Dear Marta,

Magnetism lowers the surface energy of a half-filled $d$ metal because a spin-polarised atom has less band energy to lose when its bonds are cut. Below I derive this for a model of your Cr(100) surface: a body-centred cubic crystal with an ideal (100) face, five $d$ orbitals per atom and $N$ $d$ electrons per atom, $0<N<10$. I do it twice, first by comparing minimised energies and then by following the electrons while the crystal is cut.

\section*{The model and its conventions}

Let $n_\uparrow$ and $n_\downarrow$ be the numbers of $d$ electrons of each spin on an atom, with
\begin{equation}
N=n_\uparrow+n_\downarrow ,\qquad m=n_\uparrow-n_\downarrow\ge 0 .
\end{equation}
The largest moment that five orbitals per spin allow is
\begin{equation}
M=\min(N,\,10-N). \label{sat}
\end{equation}
I call a moment $m=M$ saturated. Since $M$ is either $N$ or $10-N$, it satisfies $N(10-N)=M(10-M)$.

Following Friedel, I replace the local density of states of each spin by a rectangle. It holds five states, has width $w$ and is centred on the local $d$ level of that spin, so its height is $5/w$. In the bulk $w=W$, and in the surface layer $w=W_s$. Following Stoner, I give each atom the exchange energy $-Im^2/4$, with the same $I>0$ in the bulk and at the surface. The temperature is zero.

The widths follow from the second moment. Let $h^2$ be the squared hopping to one nearest neighbour, summed over the neighbour's orbitals and averaged over the five orbitals of the atom. Taken about the atom's own level, the second moment of its local density is the sum of $h^2$ over its neighbours, whatever the levels of those neighbours are. A normalised rectangle has second moment $w^2/12$. With hopping between nearest neighbours, of which there are $Z$,
\begin{equation}
\frac{w^2}{12}=Zh^2 . \label{moment}
\end{equation}
A bulk atom has $Z=8$. The (100) cut removes the four neighbours on one side of a surface atom and none from the layer below it, so
\begin{equation}
W_s=\frac{W}{\sqrt2}<W . \label{ws}
\end{equation}
The derivations below use $W_s<W$ and leave the ratio open.

I take every atom to be neutral, so that $N$ is the same at the surface and in the bulk. A local potential, equal for both spins, shifts the surface levels as neutrality requires. Energy terms that depend on the charge of an atom alone then cancel between surface and bulk. What remains is the hopping energy, which is the sum of occupied level energies measured from the local band centre of each spin, and the exchange energy. I write $E$ for their sum per atom.

A slab of $L$ layers has two altered layers. Per surface cell its energy is $(L-2)E_b+2E_s$, where $b$ marks the bulk and $s$ the surface. Subtracting $LE_b$ and dividing between two faces gives
\begin{equation}
\gamma A=E_s-E_b , \label{gamma}
\end{equation}
where $A$ is the area per surface atom. Here $\gamma$ means the $d$-band and exchange part of the surface energy.

\section*{First derivation: minimise the energy, then subtract}

Consider one spin with $n$ electrons. They fill its rectangle from $-w/2$ up to $-w/2+nw/5$, and their energy is
\begin{equation}
\frac5w\int_{-w/2}^{-w/2+nw/5}\varepsilon\,d\varepsilon
=\frac{5}{2w}\left[\left(\frac{nw}{5}-\frac w2\right)^2-\frac{w^2}{4}\right]
=-\frac{w}{10}\,n(5-n). \label{onespin}
\end{equation}
For the sum over spins I need
\begin{equation}
n_\uparrow^2+n_\downarrow^2=\frac{N^2+m^2}{2}.
\end{equation}
The band energy is therefore
\begin{equation}
-\frac{w}{10}\left[5N-\frac{N^2+m^2}{2}\right]
=-\frac{w}{20}\left[N(10-N)-m^2\right].
\end{equation}
With exchange included,
\begin{equation}
E(w,m)=-\frac{w}{20}\left[N(10-N)-m^2\right]-\frac{I m^2}{4}. \label{energy}
\end{equation}

Collecting the terms in $m^2$ gives
\begin{equation}
E(w,m)=-\frac{w}{20}N(10-N)+\frac{w-5I}{20}\,m^2 . \label{collected}
\end{equation}
The coefficient of $m^2$ decides everything. If it is positive, the minimum lies at $m=0$. If it is negative, the energy falls all the way to the largest allowed moment, $m=M$. An atom of width $w$ is thus magnetic when
\begin{equation}
I>\frac w5 , \label{stoner}
\end{equation}
which is the Stoner condition: $I$ times the density of states per spin, $5/w$, exceeds one. In the bulk it reads $I>W/5$.

Since $W_s<W$, there are three regimes.

\emph{No moments: $5I<W_s$.} Both atoms have $m=0$, and subtraction gives
\begin{equation}
\gamma A=\frac{W-W_s}{20}\,N(10-N). \label{non}
\end{equation}

\emph{Moments everywhere: $5I>W$.} Both atoms carry the same saturated moment $M$, because $N$ is the same. The exchange energies cancel in the difference, and
\begin{equation}
\gamma A=\frac{W-W_s}{20}\left[N(10-N)-M^2\right]
=\frac{W-W_s}{10}\,M(5-M). \label{both}
\end{equation}
The second form uses $N(10-N)=M(10-M)$.

\emph{Moments at the surface alone: $W_s<5I<W$.} The coefficient of $m^2$ is negative for the surface atom and positive for the bulk atom. Now the exchange energy does not cancel, and
\begin{equation}
\gamma A=\frac{W-W_s}{20}\,N(10-N)-\frac{5I-W_s}{20}\,M^2 . \label{surf}
\end{equation}

One expression covers the three regimes. Define
\begin{equation}
D=\max\left[0,\ \min(5I,W)-W_s\right]. \label{D}
\end{equation}
Then
\begin{equation}
\gamma A=\frac{(W-W_s)\,M(10-M)-D\,M^2}{20}. \label{result}
\end{equation}
Magnetism lowers $\gamma A$ by $DM^2/20$. At the borders $5I=W_s$ and $5I=W$ the expressions on either side agree, so the surface energy is continuous in $I$.

The dip in the middle of the series follows by differentiation. Hold $W$, $W_s$ and $I$ fixed while $N$ varies. Then
\begin{equation}
\frac{d(\gamma A)}{dM}=\frac{(W-W_s)(5-M)-D\,M}{10},
\qquad
\left.\frac{d(\gamma A)}{dM}\right|_{M=5}=-\frac D2 . \label{slope}
\end{equation}
By Eq.~\eqref{sat}, $M=5-|N-5|$. Leaving $N=5$ in either direction lowers $M$, and $\gamma A$ rises with initial slope $D/2$. For $D>0$ the curve therefore has a cusp-shaped minimum at half filling, between two maxima where
\begin{equation}
M=\frac{5(W-W_s)}{W-W_s+D}.
\end{equation}
When moments exist everywhere, $D=W-W_s$. The maxima then lie at $N=5/2$ and $N=15/2$, and $\gamma A$ vanishes at $N=5$. Without moments $D=0$, and the curve is a single arch with its maximum at $N=5$.

\section*{Second derivation: cut the bonds and follow the electrons}

This route uses no minimised energy function. It asks where the electrons go while the crystal is being cut, and adds up the work.

\emph{The path.} Multiply every hopping across the future cut by a factor $s$ and lower $s$ from 1 to 0. An atom beside the cut keeps four full bonds and has four weakened ones, so its second moment is $4(1+s^2)h^2$. Its width is
\begin{equation}
w(s)=W\sqrt{\frac{1+s^2}{2}} ,
\end{equation}
which falls continuously from $W$ to $W_s$. Nearest-neighbour bonds in this direction connect adjacent layers, so no other layer changes its width. The two faces are equivalent, and each surface atom accounts for half of the work.

\emph{The levels.} Give each state in the rectangle a fixed coordinate $x$ between $-1/2$ and $1/2$, with five states per unit of $x$ and spin. Adding an electron of spin up changes the exchange energy $-I(n_\uparrow-n_\downarrow)^2/4$ at the rate $-Im/2$, and adding one of spin down changes it at the rate $+Im/2$. Apart from the potential common to both spins, the levels are
\begin{equation}
\varepsilon_\uparrow=wx-\frac{Im}{2},\qquad
\varepsilon_\downarrow=wx+\frac{Im}{2}.
\end{equation}
The electrons of each spin fill $x$ from $-1/2$ to $-1/2+n/5$. The highest filled spin-up level lies above the highest filled spin-down level by
\begin{equation}
g=\frac w5(n_\uparrow-n_\downarrow)-Im=\frac{m\,(w-5I)}{5}. \label{gap}
\end{equation}

\emph{Where the electrons go.} Suppose a small moment is present.
\begin{itemize}
\item If $w>5I$, then $g>0$. Electrons lower the energy by passing from spin up to spin down, and they do so until $m=0$.
\item If $w<5I$, then $g<0$. Electrons pass from spin down to spin up. As $m$ grows, $g$ becomes more negative, so the flow stops when spin up is full or spin down is empty. That is $m=M$.
\item If $w=5I$, then $g=0$ for every $m$, and the transfer costs no energy.
\end{itemize}
This is the Stoner condition again, now as an instability of the level filling. A bulk atom keeps the width $W$ and is magnetic for $5I>W$. A surface atom ends at the width $W_s$ and is magnetic for $5I>W_s$. The surface alone is magnetic when
\begin{equation}
W_s<5I<W .
\end{equation}

\emph{The work.} Let $S$ be the sum of $x$ over the occupied states. For one spin, the filled block has its midpoint at
\begin{equation}
\frac12\left[-\frac12+\left(-\frac12+\frac n5\right)\right]=-\frac{5-n}{10},
\end{equation}
and it holds $n$ electrons. Adding the spins,
\begin{equation}
S=-\frac{n_\uparrow(5-n_\uparrow)+n_\downarrow(5-n_\downarrow)}{10}
=-\frac{N(10-N)-m^2}{20}. \label{S}
\end{equation}
A change of width at fixed occupation changes the energy by $S\,dw$. A change of moment $dm$ at fixed $N$ moves $dm/2$ electrons from spin down to spin up and costs $g\,dm/2$. Altogether
\begin{equation}
dE=S\,dw+\frac g2\,dm . \label{work}
\end{equation}
Along the path the last term vanishes. The moment is constant on either side of $w=5I$, and where it switches, $g=0$. Integrating from $W$ down to $W_s$ gives
\begin{equation}
\gamma A=\int_{W_s}^{W}\frac{N(10-N)-m(w)^2}{20}\,dw ,
\qquad
m(w)=\begin{cases}M,& w<5I,\\ 0,& w>5I.\end{cases} \label{integral}
\end{equation}

The part of the path on which the atom is magnetic has length $D$ as defined in Eq.~\eqref{D}. It is zero for $5I<W_s$, $5I-W_s$ for a magnetic surface on a non-magnetic bulk, and $W-W_s$ when the bulk is magnetic too. The integral gives
\begin{equation}
\gamma A=\frac{(W-W_s)\,N(10-N)-D\,M^2}{20},
\end{equation}
in agreement with Eq.~\eqref{result}. For a magnetic bulk it reduces to $(W-W_s)[N(10-N)-M^2]/20$.

The dip now has a direct reading. On the magnetic part of the path the integrand is $M(5-M)/10$, and its derivative with respect to $M$ at $M=5$ is $-1/2$. On the non-magnetic part the integrand is $M(10-M)/20$, whose derivative vanishes there. The slope at half filling is thus $-1/2$ times the length of the magnetic part, or $-D/2$. At $N=5$ a saturated atom has one spin full and the other empty. Filled states below and above the band centre then cancel in $S$, and further weakening of the bonds costs no work.

\section*{What each route assumes}

Both routes rest on the same physical model: rectangular local densities, widths set by the second moment, neutral atoms, one value of $I$ for bulk and surface, zero temperature and an ideal termination. The energy depends on $m^2$ for each atom separately, so the model does not decide how moments on different atoms are oriented relative to one another.

The first route assumes in addition that each atom takes the moment of lowest energy among all allowed values. It compares two end states and needs no path between them.

The second route assumes that the electrons follow the level filling as the bonds are weakened. It needs a continuous path of widths and the cancellation $g=0$ at the switching point. It does not need the energies of competing moments, because the sign of $g$ is the same for every $m>0$ at a given width.

\section*{Numbers for the model (100) surface}

I assume $W=6$ eV, a cubic lattice constant $a=0.29$ nm and three trial values of $I$. These are model parameters, not data for chromium. Equation~\eqref{ws} gives $W_s=4.24$ eV. The surface becomes magnetic at $I=W_s/5=0.849$ eV and the bulk at $I=W/5=1.20$ eV, so the three trial values fall into the three regimes. The table lists $\gamma A$ in eV per surface atom.

\begin{center}
\begin{tabular}{llccc}
$I$ (eV) & moments & $N=4$ & $N=5$ & $N=6$\\ \hline
0.7 & none & 2.11 & 2.20 & 2.11\\
1.0 & surface alone & 1.50 & 1.25 & 1.50\\
1.3 & surface and bulk & 0.703 & 0 & 0.703
\end{tabular}
\end{center}

In the first row half filling gives the largest of the three entries, and in the other two rows the smallest. For $N=5$ and a magnetic surface on a non-magnetic bulk, Eq.~\eqref{surf} reduces to $\gamma A=5(W-5I)/4$, from which $W_s$ has dropped out. With $A=a^2$ this is $\gamma=2.38$ J/m$^2$, against 4.18 J/m$^2$ for the same widths without moments.

$\gamma A$ is plotted against $I$ for several fillings, with $W=6$ eV and $W_s=4.24$ eV held fixed. It is constant while neither atom is magnetic, falls linearly while the surface alone is magnetic, and is constant again once the bulk is magnetic too. The fall is steepest at half filling, so the curve for $N=5$ starts as the highest of the three and ends as the lowest, at zero.

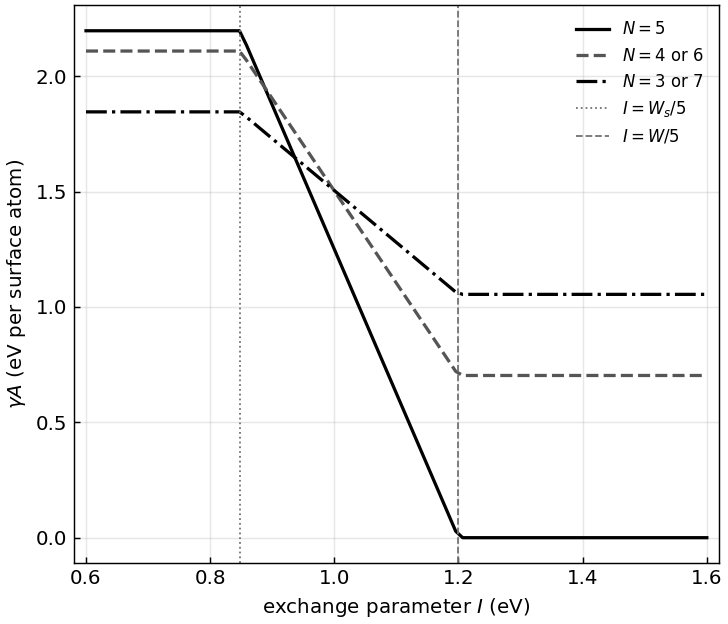

Yours,

Henrik